# Redeposition probability of repeatedly dissociated etch products

## Statement

A silicon atom leaves a surface in a chlorine plasma as the volatile product $\mathrm{SiCl_4}$. Before it is pumped away, the product is dissociated with probability $d$. The silicon-bearing fragment then has three possible fates: it sticks to a surface with probability $s$, it is rehalogenated to $\mathrm{SiCl_4}$ with probability $r$, or it is pumped away with probability $1-s-r$. A rehalogenated molecule starts again as a fresh product.

For $dr<1$, the probability that the atom ends its flight by redeposition is

$$P_\mathrm{red}=\frac{ds}{1-dr},$$

and the mean number of dissociations during the flight is

$$\bar N=\frac{d}{1-dr}.$$

The two results are linked by $P_\mathrm{red}=s\,\bar N$.

## Premises and conventions

1. **One atom is followed.** A flight begins when a silicon atom enters the gas as $\mathrm{SiCl_4}$. It ends when the atom sticks to a surface or is pumped away. If a deposited atom is etched again, a new flight begins.
2. **Two gas-phase classes.** The product class is $\mathrm{SiCl_4}$. The fragment class contains every $\mathrm{SiCl}_x$ with $x<4$. A change of $x$ within the fragment class is not counted as a dissociation, so $N$ counts the passages from product to fragment.
3. **Fates of the product.** The product is either dissociated, with probability $d$, or pumped, with probability $1-d$. It does not stick.
4. **No memory.** The probabilities $d$, $s$ and $r$ are the same in every cycle and do not depend on what happened before.
5. **Ranges.** $0\le d\le1$, $s\ge0$, $r\ge0$ and $s+r\le1$.

Since $d\le1$ and $r\le1$, the excluded case $dr=1$ requires $d=r=1$. Then $s=0$ and no pumping occurs, so the atom cycles without end. In all other cases $dr<1$, and the geometric series used below converge.

## Proof

### Probability of reaching the $k$-th dissociation

Let $A_k$ be the event that at least $k$ dissociations occur in a flight. The first one has probability

$$\Pr(A_1)=d.$$

Suppose that the $k$-th dissociation has occurred. For another to follow, the fragment must first be rehalogenated, with probability $r$, and the new product must then be dissociated, with probability $d$. By premise 4 these factors multiply:

$$\Pr(A_{k+1})=dr\,\Pr(A_k).$$

Repeated use of this relation gives

$$\Pr(A_k)=d\,(dr)^{k-1},\qquad k=1,2,3,\dots$$

### Redeposition probability

A fragment must be formed before it can stick. The event "the atom sticks after exactly $k$ dissociations" requires $A_k$ followed by sticking, and so has probability $d(dr)^{k-1}s$. Events with different $k$ exclude one another, because sticking ends the flight. Their probabilities therefore add:

$$P_\mathrm{red}=\sum_{k=1}^{\infty}d\,(dr)^{k-1}s
=ds\sum_{j=0}^{\infty}(dr)^j=\frac{ds}{1-dr}.$$

The first term, $ds$, is the redeposition probability without any return through rehalogenation. The factor $1/(1-dr)$ collects the later cycles.

### Mean number of dissociations

Let $\mathbf 1_{A_k}$ equal 1 if $A_k$ occurs and 0 otherwise. A flight with $N$ dissociations satisfies $A_1,\dots,A_N$ and no later event, so

$$N=\sum_{k=1}^{\infty}\mathbf 1_{A_k}.$$

All terms are non-negative, so the mean may be taken term by term:

$$\bar N=\sum_{k=1}^{\infty}\Pr(A_k)=d\sum_{j=0}^{\infty}(dr)^j=\frac{d}{1-dr}.$$

Comparison with the preceding result gives $P_\mathrm{red}=s\bar N$. This completes the proof of the statement. $\blacksquare$

## Complete balance of fates

The mean number of times that the atom is present as a product is the initial entry plus the mean number of rehalogenations:

$$\bar M=1+r\bar N=\frac{1-dr+dr}{1-dr}=\frac{1}{1-dr}.$$

Each product visit ends in pumping with probability $1-d$, and each fragment visit ends in pumping with probability $1-s-r$. A flight can end once, so the mean number of each kind of ending is also its probability:

| End of flight | Probability |
|---|---|
| redeposited as fragment | $\dfrac{ds}{1-dr}$ |
| pumped as $\mathrm{SiCl_4}$ | $\dfrac{1-d}{1-dr}$ |
| pumped as fragment | $\dfrac{d(1-s-r)}{1-dr}$ |

The numerators add to

$$ds+1-d+d-ds-dr=1-dr,$$

so the three probabilities add to 1.

## Spread of the number of dissociations

The probability of exactly $k\ge1$ dissociations is the difference between two successive tail probabilities:

$$\Pr(N=k)=\Pr(A_k)-\Pr(A_{k+1})=d\,(1-dr)(dr)^{k-1},$$

while $\Pr(N=0)=1-d$. The second moment follows from the identity $N^2=\sum_{k=1}^{N}(2k-1)$. With $q=dr$,

$$\overline{N^2}=\sum_{k=1}^{\infty}(2k-1)\,d\,q^{k-1}
=d\left[\frac{2}{(1-q)^2}-\frac{1}{1-q}\right]
=\frac{d(1+q)}{(1-q)^2}.$$

Here $\sum_{k\ge1}k\,q^{k-1}=1/(1-q)^2$ was used, which is the derivative of the geometric series. Subtracting $\bar N^2=d^2/(1-q)^2$ gives the variance

$$\sigma_N^2=\frac{d\,(1+dr-d)}{(1-dr)^2}.$$

## Probabilities from reactor frequencies

### Competing events

The probabilities can be derived from rates for a well-mixed reactor in which every event has a constant frequency. Let the gas volume be $V$, the effective pumping speed $S$, the electron density $n_e$ and the dissociation rate coefficient $k_d$. Pumping removes a volume $S$ of gas per unit time, so a given molecule is pumped with frequency $\nu_p=S/V$. It is dissociated with frequency $\nu_d=k_dn_e$.

The probability that a product still exists after a time $t$ is $e^{-(\nu_d+\nu_p)t}$. Dissociation comes first with probability

$$d=\int_0^\infty \nu_d\,e^{-(\nu_d+\nu_p)t}\,dt=\frac{\nu_d}{\nu_d+\nu_p}.$$

A fragment sticks with frequency $\nu_s$, is rehalogenated with frequency $\nu_r$ and is pumped with the same frequency $\nu_p$ as the product. Define $\nu_f=\nu_s+\nu_r+\nu_p$. The same integral, with the appropriate frequencies, gives

$$s=\frac{\nu_s}{\nu_f},\qquad r=\frac{\nu_r}{\nu_f},\qquad 1-s-r=\frac{\nu_p}{\nu_f}.$$

Constant frequencies give the same probabilities in every cycle, as premise 4 demands.

### Results in terms of frequencies

Insert these expressions and multiply numerator and denominator by $(\nu_d+\nu_p)\nu_f$. The common denominator becomes

$$D=(\nu_d+\nu_p)\nu_f-\nu_d\nu_r
=\nu_d(\nu_s+\nu_p)+\nu_p\nu_f,$$

and the results are

$$P_\mathrm{red}=\frac{\nu_d\nu_s}{D},\qquad
\bar N=\frac{\nu_d\nu_f}{D}.$$

### Confirmation by steady-state densities

Let $G$ be the number of $\mathrm{SiCl_4}$ molecules that enter the gas from surfaces per unit time, including those formed from redeposited silicon. The densities $n_P$ of product and $n_F$ of fragments obey, in the steady state,

$$0=\frac{G}{V}+\nu_rn_F-(\nu_d+\nu_p)n_P,$$

$$0=\nu_dn_P-\nu_fn_F.$$

The second equation gives $n_F=\nu_dn_P/\nu_f$. Substitution into the first gives

$$n_P=\frac{G}{V}\frac{\nu_f}{D},\qquad n_F=\frac{G}{V}\frac{\nu_d}{D}.$$

The number of atoms redeposited per entering molecule is $V\nu_sn_F/G=\nu_d\nu_s/D$. The number of dissociations per entering molecule is $V\nu_dn_P/G=\nu_d\nu_f/D$. These are the values of $P_\mathrm{red}$ and $\bar N$ obtained from the individual flights.

The silicon flow to the pump is

$$S(n_P+n_F)=G\,\frac{\nu_p(\nu_f+\nu_d)}{D}=G(1-P_\mathrm{red}).$$

The last equality holds because $D-\nu_d\nu_s=\nu_p(\nu_d+\nu_f)$. Thus $G$ is the gross release of silicon from all surfaces, and $G(1-P_\mathrm{red})$ is its net removal.

## Consequences

**More rehalogenation at fixed $s$.** Differentiation at fixed $d$ and $s$ gives

$$\frac{\partial P_\mathrm{red}}{\partial r}=\frac{d^2s}{(1-dr)^2}\ge0.$$

In this comparison, $r$ grows at the expense of the pumping probability $1-s-r$. Fragments that would have been pumped are returned to the cycle and may stick later.

**A higher rehalogenation frequency.** If $\nu_r$ is raised while the other frequencies are fixed, $s$ falls as $r$ rises. Since $\partial D/\partial\nu_r=\nu_p$,

$$\frac{\partial P_\mathrm{red}}{\partial\nu_r}=-\frac{\nu_d\nu_s\nu_p}{D^2}\le0.$$

Faster rehalogenation therefore lowers redeposition when $\nu_d$, $\nu_s$ and $\nu_p$ are positive. At the same time $\bar N$ rises, because $d$ is fixed and $r$ increases. In the limit $\nu_r\to\infty$,

$$P_\mathrm{red}\to0,\qquad \bar N\to\frac{\nu_d}{\nu_p}.$$

The atom is then dissociated $\nu_d/\nu_p$ times on average. Since $r\to1$, the probability that a fragment is rehalogenated before it sticks or is pumped tends to 1.

**Faster pumping.** At fixed $\nu_d$, $\nu_s$ and $\nu_r$,

$$\frac{\partial D}{\partial\nu_p}=\nu_d+\nu_s+\nu_r+2\nu_p>0$$

for positive frequencies. The numerator of $P_\mathrm{red}$ does not contain $\nu_p$, so faster pumping lowers the redeposition probability.

## Numerical illustration: $\mathrm{SiCl_4}$ in a model $\mathrm{Cl_2}$ plasma

A model reactor has a gas volume of 0.03 m³, an effective pumping speed of 0.3 m³/s and an electron density of 5 × 10¹⁰ cm⁻³. The following parameters are assumed:

- dissociation rate coefficient $k_d$: 10⁻⁹ cm³/s;
- sticking frequency $\nu_s$: 40 s⁻¹;
- rehalogenation frequency $\nu_r$: 50 s⁻¹;
- gross release $G$ of $\mathrm{SiCl_4}$: 10¹⁹ s⁻¹.

The pumping frequency is $\nu_p=S/V=$ 10 s⁻¹, and the dissociation frequency is $\nu_d=k_dn_e=$ 50 s⁻¹. The total loss frequency of a fragment is $\nu_f=$ 100 s⁻¹. These frequencies give

- $d=$ 0.833;
- $s=$ 0.400;
- $r=$ 0.500;
- $dr=$ 0.417.

The formulas of the statement then yield

$$P_\mathrm{red}=\frac{ds}{1-dr},\qquad \bar N=\frac{d}{1-dr},$$

with the values $P_\mathrm{red}=$ **0.571** and $\bar N=$ **1.43**. The standard deviation of the number of dissociations is 1.20. The complete balance is:

| End of flight | Probability |
|---|---|
| redeposited as fragment | 0.571 |
| pumped as $\mathrm{SiCl_4}$ | 0.286 |
| pumped as fragment | 0.143 |

More than half of the released silicon atoms are redeposited in this model. The first cycle alone contributes $ds=$ 0.333; the remaining 0.238 comes from atoms that were rehalogenated at least once.

The redeposition probability falls towards zero as rehalogenation becomes faster, while the mean number of dissociations climbs towards its limit $\nu_d/\nu_p=$ 5.0. The plot shows $P_\mathrm{red}$ and $\bar N$ against $\nu_r$, with $\nu_d=$ 50 s⁻¹, $\nu_s=$ 40 s⁻¹ and $\nu_p=$ 10 s⁻¹ held fixed.

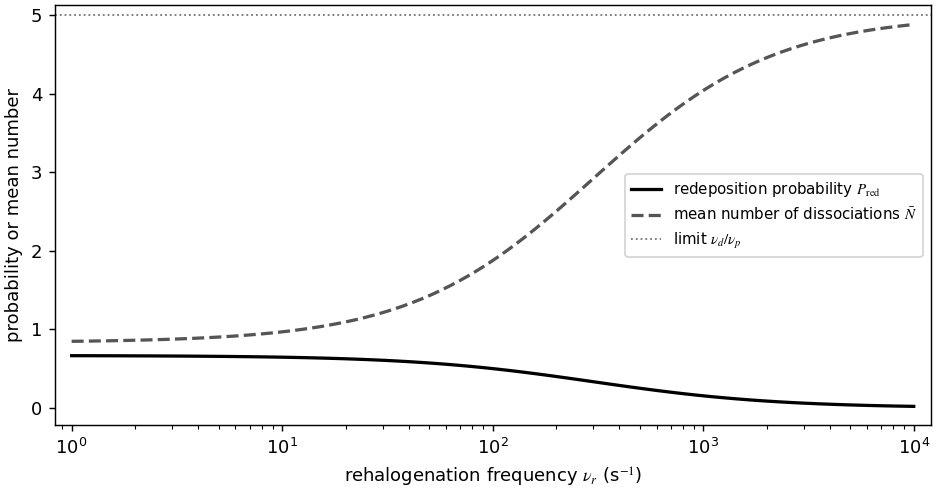

The steady-state densities are 9.52 × 10¹² cm⁻³ for $\mathrm{SiCl_4}$ and 4.76 × 10¹² cm⁻³ for the fragments. Of the gross release, 5.71 × 10¹⁸ silicon atoms per second return to surfaces and 4.29 × 10¹⁸ per second reach the pump. These values belong to the model reactor with the assumed parameters.